\section{Contrast transfer function of free-space propagation and its transport-of-intensity limit}

\subsection{Premises and conventions}

A scalar, monochromatic, fully coherent wave of wavelength $\lambda$ and wavenumber $k=2\pi/\lambda$ travels along $z$. It is written $\psi(\mathbf{x},z)\,e^{i(kz-\omega t)}$, where $\mathbf{x}$ is the transverse position. The operator $\nabla$ acts on $\mathbf{x}$, and the intensity is $I_z(\mathbf{x})=|\psi(\mathbf{x},z)|^2$. The object lies in $-L\le z\le 0$, is surrounded by vacuum, and has the refractive index $n=1-\delta+i\beta$ with $0\le\delta\ll1$ and $0\le\beta\ll1$. Unless stated otherwise, it has finite lateral extent and the incident wave is $\psi=1$. The Fourier transform is
\begin{equation}
\tilde g(\mathbf{f})=\int g(\mathbf{x})\,e^{-2\pi i\,\mathbf{f}\cdot\mathbf{x}}\,d^2x ,
\end{equation}
so $f=|\mathbf{f}|$ counts cycles per unit length, $\nabla$ becomes $2\pi i\,\mathbf{f}$, and the constant $1$ becomes the Dirac function $\delta_{\mathrm D}(\mathbf{f})$.

Two approximations are premises throughout.
\begin{enumerate}
\item[(i)] Paraxial propagation: $\partial_z^2\psi$ is dropped from the wave equation.
\item[(ii)] Projection: $\nabla^2\psi$ is dropped inside the object.
\end{enumerate}

\subsection{Exit wave and propagator}

Inserting the wave into the Helmholtz equation gives
\begin{equation}
\partial_z^2\psi+2ik\,\partial_z\psi+\nabla^2\psi+k^2(n^2-1)\psi=0 .
\label{eq:helm}
\end{equation}
Inside the object, (i), (ii) and $n^2-1\simeq2(n-1)$ reduce this to $\partial_z\psi=ik(n-1)\psi$. Integration from $-L$ to $0$ gives the exit wave
\begin{equation}
T(\mathbf{x})=e^{-B+i\phi},\qquad
B=k\int_{-L}^{0}\beta\,dz,\qquad
\phi=-k\int_{-L}^{0}\delta\,dz .
\label{eq:T}
\end{equation}
Thus $B\ge0$, $\phi\le0$, and the intensity in the exit plane is $I_0=e^{-2B}$.

In vacuum, Eq.~\eqref{eq:helm} with (i) reads
\begin{equation}
\partial_z\psi=\frac{i}{2k}\nabla^2\psi .
\label{eq:parax}
\end{equation}
Its transform is $\partial_z\tilde\psi=-i\pi\lambda f^2\tilde\psi$, with the solution
\begin{equation}
\tilde\psi(\mathbf{f},z)=e^{-i\chi}\,\tilde T(\mathbf{f}),\qquad \chi=\pi\lambda z f^2 .
\label{eq:prop}
\end{equation}
If $\partial_z^2\psi$ is retained, the phase of a forward wave is instead $kz\,[(1-\lambda^2f^2)^{1/2}-1]=-\chi-\pi\lambda^3zf^4/4-\dots$. Premise (i) therefore requires $\lambda f\ll1$ and $\pi\lambda^3zf^4/4\ll1$ for the frequencies present in $T$. By Eq.~\eqref{eq:prop}, the term dropped in (ii) produces the phase $\pi\lambda Lf^2$ over the length $L$, so (ii) requires $\pi\lambda Lf^2\ll1$.

\subsection{Spectrum of the intensity}

By the convolution theorem, the transform of $\psi\psi^*$ is the autocorrelation of $\tilde\psi$. With Eq.~\eqref{eq:prop} and $|\mathbf{q}+\mathbf{f}/2|^2-|\mathbf{q}-\mathbf{f}/2|^2=2\,\mathbf{q}\cdot\mathbf{f}$, it becomes
\begin{equation}
\tilde I_z(\mathbf{f})=\int\tilde T(\mathbf{q}+\mathbf{f}/2)\,\tilde T^*(\mathbf{q}-\mathbf{f}/2)\,e^{-2\pi i\,\mathbf{q}\cdot\mathbf{s}}\,d^2q,
\qquad \mathbf{s}=\lambda z\,\mathbf{f}.
\end{equation}
Write $\tilde T$ and $\tilde T^*$ as integrals over $\mathbf{x}'$ and $\mathbf{x}''$. The integral over $\mathbf{q}$ then yields $\delta_{\mathrm D}(\mathbf{x}''-\mathbf{x}'-\mathbf{s})$, and the remaining exponential is $e^{-i\pi\mathbf{f}\cdot(\mathbf{x}'+\mathbf{x}'')}$. In terms of the midpoint $\mathbf{x}=(\mathbf{x}'+\mathbf{x}'')/2$,
\begin{equation}
\tilde I_z(\mathbf{f})=\int T(\mathbf{x}-\mathbf{s}/2)\,T^*(\mathbf{x}+\mathbf{s}/2)\,e^{-2\pi i\,\mathbf{f}\cdot\mathbf{x}}\,d^2x .
\label{eq:spec}
\end{equation}
The intensity at frequency $\mathbf{f}$ thus arises from pairs of object points separated by $\mathbf{s}$. By Eq.~\eqref{eq:T}, the product of the two transmission factors is $e^{w}$, with
\begin{equation}
w=-B(\mathbf{x}-\mathbf{s}/2)-B(\mathbf{x}+\mathbf{s}/2)
+i\,[\phi(\mathbf{x}-\mathbf{s}/2)-\phi(\mathbf{x}+\mathbf{s}/2)] .
\label{eq:w}
\end{equation}

\subsection{Contrast transfer function}

Now assume weak absorption and a slowly varying phase: for all $\mathbf{x}$, at the frequency considered,
\begin{equation}
B\ll1,\qquad |\phi(\mathbf{x}-\mathbf{s}/2)-\phi(\mathbf{x}+\mathbf{s}/2)|\ll1 .
\label{eq:weak}
\end{equation}
The second condition restricts phase differences over the distance $\lambda zf$ and allows $\phi$ itself to be large. Together the conditions give $|w|\ll1$, and we keep the first two terms of Taylor's formula
\begin{equation}
e^{w}=1+w+w^2\int_0^1(1-u)\,e^{uw}\,du .
\label{eq:taylor}
\end{equation}
In Eq.~\eqref{eq:spec} the term $1$ gives $\delta_{\mathrm D}(\mathbf{f})$. Since $\pi\,\mathbf{f}\cdot\mathbf{s}=\chi$, the shift theorem turns $g(\mathbf{x}\mp\mathbf{s}/2)$ into $e^{\mp i\chi}\tilde g(\mathbf{f})$. The term $w$ therefore gives
\begin{equation}
-(e^{-i\chi}+e^{i\chi})\,\tilde B+i\,(e^{-i\chi}-e^{i\chi})\,\tilde\phi ,
\end{equation}
and the spectrum is
\begin{equation}
\boxed{\;\tilde I_z(\mathbf{f})=\delta_{\mathrm D}(\mathbf{f})
+2\sin(\pi\lambda zf^2)\,\tilde\phi(\mathbf{f})
-2\cos(\pi\lambda zf^2)\,\tilde B(\mathbf{f})\;}
\label{eq:ctf}
\end{equation}
The factors $2\sin\chi$ and $-2\cos\chi$ are the contrast transfer functions (CTF) for phase and absorption. Because $\mathrm{Re}\,w\le0$, the last term of Eq.~\eqref{eq:taylor} has modulus at most $|w|^2/2$. The absolute error of Eq.~\eqref{eq:ctf} with respect to Eq.~\eqref{eq:spec} is hence at most $\frac12\int|w|^2\,d^2x$.

For $m=0,1,2,\dots$, phase transfer vanishes at $f^2=m/(\lambda z)$. Its modulus is greatest at $f^2=(m+\frac12)/(\lambda z)$, where absorption transfer vanishes. The first maximum lies at the spatial period $\sqrt{2\lambda z}$, and the first change of sign at $\sqrt{\lambda z}$.

\subsection{Transport-of-intensity limit}

Suppose that $\chi\ll1$ over the spectrum of the object. Replace $\sin\chi$ by $\chi$ and $\cos\chi$ by $1$, with errors of at most $\chi^3/6$ and $\chi^2/2$. Since $2\chi=(z/k)\,4\pi^2f^2$ is the Fourier form of $-(z/k)\nabla^2$, Eq.~\eqref{eq:ctf} becomes
\begin{equation}
I_z=1-2B-\frac{z}{k}\nabla^2\phi .
\label{eq:lin}
\end{equation}

A form that admits strong absorption follows by expanding Eq.~\eqref{eq:w} in $\mathbf{s}$ instead. For smooth $B$ and $\phi$,
\begin{equation}
e^{w}=I_0\left[1-i\,\mathbf{s}\cdot\nabla\phi-\tfrac12(\mathbf{s}\cdot\nabla\phi)^2-\tfrac14(\mathbf{s}\cdot\nabla)^2B+O(s^3)\right].
\label{eq:sexp}
\end{equation}
The premise is now that $z$ is short enough for the terms of second and higher order in $\mathbf{s}$ to be dropped. In Eq.~\eqref{eq:spec} the first-order term gives $-i\lambda z\,\mathbf{f}$ dotted into the transform of $I_0\nabla\phi$, which is the transform of $-(z/k)\nabla\cdot(I_0\nabla\phi)$. Hence
\begin{equation}
I_z=I_0-\frac{z}{k}\,\nabla\cdot(I_0\nabla\phi).
\label{eq:tie}
\end{equation}

To identify this result, write $\psi=\sqrt{I_z}\,e^{i\Phi}$ where $\psi\ne0$. Equation~\eqref{eq:parax} gives
\begin{equation}
\partial_zI_z=2\,\mathrm{Re}(\psi^*\partial_z\psi)
=-\frac1k\nabla\cdot\mathrm{Im}(\psi^*\nabla\psi)
=-\frac1k\nabla\cdot(I_z\nabla\Phi),
\end{equation}
the transport-of-intensity equation (TIE). Equation~\eqref{eq:tie} is its solution to first order in $z$, starting from $\Phi=\phi$. Setting $I_0\simeq1-2B$ and dropping products of $B$ and $\phi$ recovers Eq.~\eqref{eq:lin}. The small-argument limit of the CTF is therefore the linearised TIE.

\subsection{Objects of one material}

Let the object consist of one material with $\beta>0$ and projected thickness $\tau(\mathbf{x})$. Then $B=k\beta\tau$ and $\phi=-\gamma B$, where $\gamma=\delta/\beta$, and Eq.~\eqref{eq:ctf} becomes
\begin{equation}
\tilde I_z=\delta_{\mathrm D}-2(\cos\chi+\gamma\sin\chi)\,\tilde B .
\label{eq:ctfone}
\end{equation}
In Eq.~\eqref{eq:tie}, $I_0\nabla\phi=-\gamma e^{-2B}\nabla B=(\gamma/2)\nabla I_0$. That equation is then linear in $I_0$, whatever the size of $B$:
\begin{equation}
I_z=\left(1-\frac{\gamma z}{2k}\nabla^2\right)I_0,
\qquad
\tilde I_z=(1+\gamma\chi)\,\tilde I_0 .
\label{eq:tieone}
\end{equation}
The factor $1+\gamma\chi$ is at least $1$, so it can be divided out at every frequency. With $I_0=e^{-2k\beta\tau}$ and $\mathcal{F}^{-1}$ the inverse transform,
\begin{equation}
\tau(\mathbf{x})=-\frac{1}{2k\beta}\,
\ln\mathcal{F}^{-1}\!\left[\frac{\tilde I_z(\mathbf{f})}{1+\pi\lambda z\,(\delta/\beta)\,f^2}\right].
\label{eq:pag}
\end{equation}
The multiplier of $\tilde I_z$ is the Paganin filter. It falls to $1/2$ at the period $\sqrt{\pi\lambda z\gamma}$. For weak $B$ and $\chi\ll1$, Eqs.~\eqref{eq:ctfone} and \eqref{eq:tieone} agree; this condition on $\chi$ allows $\gamma\chi$ to be large when $\gamma\gg1$.

\subsection{Cone beam}

Place a point source a distance $z_1$ before the object and the detector a distance $z_2$ behind it. Assume that the paraxial spherical wave acquires the same factor $T$ as the plane wave, so that the exit wave is $T(\mathbf{x})\,e^{i\pi|\mathbf{x}|^2/\lambda z_1}$. The inverse transform of $e^{-i\chi}$ is the Fresnel kernel $e^{i\pi|\mathbf{x}|^2/\lambda z}/(i\lambda z)$, so the field at the detector is
\begin{equation}
\psi_{\mathrm c}(\mathbf{x})=\frac{1}{i\lambda z_2}\int T(\mathbf{x}')
\exp\!\left[\frac{i\pi}{\lambda}\left(\frac{|\mathbf{x}'|^2}{z_1}+\frac{|\mathbf{x}-\mathbf{x}'|^2}{z_2}\right)\right]d^2x' .
\end{equation}
Define
\begin{equation}
M=\frac{z_1+z_2}{z_1},\qquad z_{\mathrm{eff}}=\frac{z_1z_2}{z_1+z_2}=\frac{z_2}{M}.
\end{equation}
Completing the square in $\mathbf{x}'$ gives
\begin{equation}
\frac{|\mathbf{x}'|^2}{z_1}+\frac{|\mathbf{x}-\mathbf{x}'|^2}{z_2}
=\frac{|\mathbf{x}/M-\mathbf{x}'|^2}{z_{\mathrm{eff}}}+\frac{|\mathbf{x}|^2}{z_1+z_2}.
\end{equation}
The last term contributes a phase factor that cancels in $|\psi_{\mathrm c}|^2$. What remains is $1/M$ times the plane-wave field at distance $z_{\mathrm{eff}}$ and position $\mathbf{x}/M$. Therefore
\begin{equation}
I_{\mathrm c}(\mathbf{x})=M^{-2}\,I_{z_{\mathrm{eff}}}(\mathbf{x}/M).
\label{eq:cone}
\end{equation}
The plane-wave results thus apply to $M^2I_{\mathrm c}$ with $z$ replaced by $z_{\mathrm{eff}}$ and with coordinates referred to the object plane, where $f$ is $M$ times the frequency on the detector.

\subsection{Numerical illustration: a layer of carbon fibres}

Take a plane wave of photon energy 20~keV, so that $\lambda=0.0620$~nm, and $z=0.5$~m. A layer of parallel carbon fibres of pitch $p$ is modelled by the assumed smooth profile
\begin{equation}
\tau(x)=\frac d2\,(1+\cos\theta),\qquad \theta=\frac{2\pi x}{p}.
\end{equation}
The model has the assumed peak thickness $d=5$~$\mu$m, the assumed density $\rho=1800$~kg\,m$^{-3}$ and the assumed ratio $\gamma=2000$. The results below belong to this model.

Each atom has mass $m_{\mathrm C}=12$~amu and six electrons, which are treated as free. The plasma relation $n^2=1-\omega_{\mathrm p}^2/\omega^2$ then gives, to first order,
\begin{equation}
\delta=\frac{r_e\lambda^2}{2\pi}\,\frac{6\rho}{m_{\mathrm C}}=9.34 \times 10^{-7},
\end{equation}
where $r_e=e^2/(4\pi\varepsilon_0m_ec^2)$. Hence $B=B_1(1+\cos\theta)$ with $B_1=k\beta d/2=1.18 \times 10^{-4}$, and the phase modulation has amplitude $\gamma B_1=0.237$~rad. Phase transfer first peaks at the period 7.87~$\mu$m and first changes sign at 5.57~$\mu$m. The Paganin filter falls to $1/2$ at 441~$\mu$m.

For a periodic object the spectrum consists of Dirac peaks, whose weights are given by Eq.~\eqref{eq:spec} with the integral replaced by a mean over one period. At $f=1/p$ the shifts $\pm s/2$ change $\theta$ by $\pm\chi$, and Eq.~\eqref{eq:w} becomes
\begin{equation}
\begin{gathered}
w=-2B_1+Pe^{i\theta}+Qe^{-i\theta},\\
P=-B_1(\cos\chi+\gamma\sin\chi),\qquad Q=-B_1(\cos\chi-\gamma\sin\chi).
\end{gathered}
\end{equation}
The mean of $e^{w}e^{-i\theta}$ selects the terms with one more power of $P$ than of $Q$. The intensity is even in $x$, so the amplitude $A$ of its $\cos\theta$ component is twice this mean:
\begin{equation}
A=2P\,e^{-2B_1}\sum_{j=0}^{\infty}\frac{(PQ)^j}{j!\,(j+1)!}.
\label{eq:A}
\end{equation}
Equations~\eqref{eq:ctfone} and \eqref{eq:tieone} give instead
\begin{equation}
A_{\mathrm{CTF}}=2P,\qquad A_{\mathrm{TIE}}=(1+\gamma\chi)\,A_0,
\end{equation}
where $A_0=-2.37 \times 10^{-4}$ is Eq.~\eqref{eq:A} at $\chi=0$, the amplitude in the exit plane. The ratio $A/A_{\mathrm{TIE}}$ is thus the fraction of $A_0$ that the Paganin filter returns. For five assumed pitches the values are:

\begin{center}
\begin{tabular}{rrrrrr}
\hline
$p$ ($\mu$m) & $\chi$ & $A$ & $A_{\mathrm{CTF}}$ & $A_{\mathrm{TIE}}$ & $A/A_{\mathrm{TIE}}$\\
\hline
50 & $0.0390$ & $-0.0187$ & $-0.0187$ & $-0.0187$ & $1.000$\\
20 & $0.243$ & $-0.1141$ & $-0.1143$ & $-0.1155$ & $0.989$\\
10 & $0.974$ & $-0.3841$ & $-0.3916$ & $-0.4611$ & $0.833$\\
8 & $1.52$ & $-0.4596$ & $-0.4728$ & $-0.7204$ & $0.638$\\
5 & $3.90$ & $0.3198$ & $0.3241$ & $-1.8437$ & $-0.173$\\
\hline
\end{tabular}
\end{center}

At $f=1/p$ for the smallest pitch, with $L=d$, the phases dropped in (i) and (ii) are $1.50 \times 10^{-10}$~rad and $3.90 \times 10^{-5}$~rad. By Eq.~\eqref{eq:A}, the relative correction to the CTF begins with $-2B_1+PQ/2$, and $A$ lies within 3 per cent of $A_{\mathrm{CTF}}$ in every row. The Paganin filter returns $A_0$ to within 2 per cent at the two largest pitches. At $p=8$~$\mu$m it returns the fraction $0.638$, and in the last row, where $\pi<\chi<2\pi$, it returns the modulation with the wrong sign.

The full amplitude $A$ is compared with $A_{\mathrm{CTF}}$ and $A_{\mathrm{TIE}}$ in the figure as a function of the pitch, for the same layer at 20~keV and $z=0.5$~m. The CTF follows $A$ closely over the whole range, through the minimum near $\sqrt{2\lambda z}=7.87$~$\mu$m and the change of sign near $\sqrt{\lambda z}=5.57$~$\mu$m. The TIE amplitude approaches both at large pitch, but as $p$ decreases it stays negative and keeps growing in modulus.

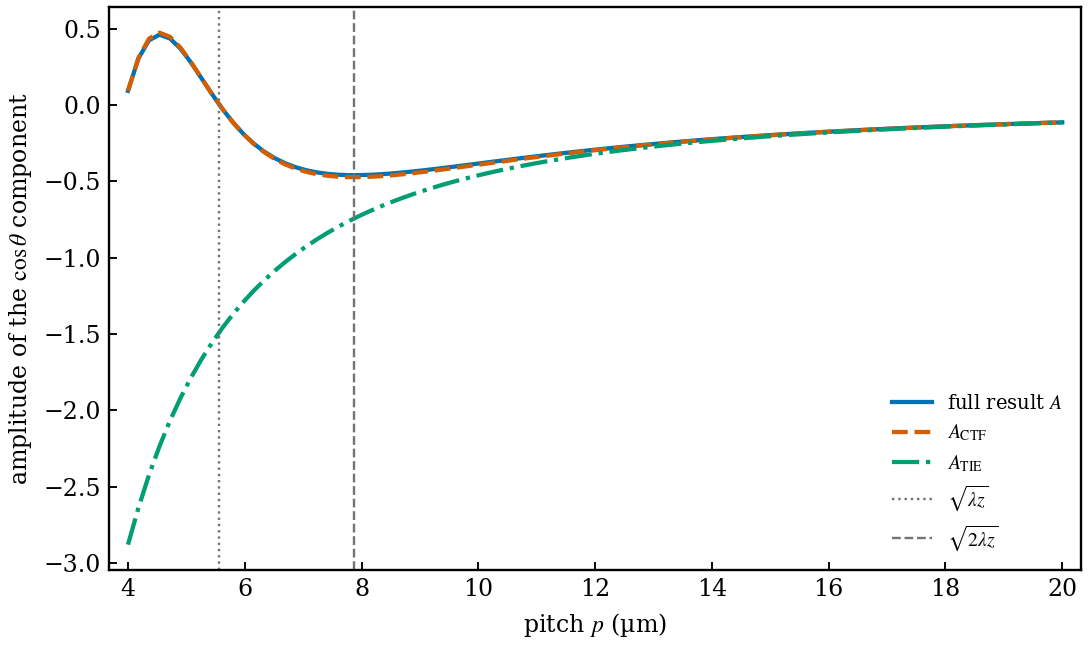

If the same distance is divided into $z_1=0.1$~m and $z_2=0.40$~m in a cone beam, then $M=5.0$ and $z_{\mathrm{eff}}=0.080$~m. For $p=8$~$\mu$m the argument drops to $\chi=0.243$, that of the second row, and the filter returns the fraction $0.989$ of the exit-plane modulation.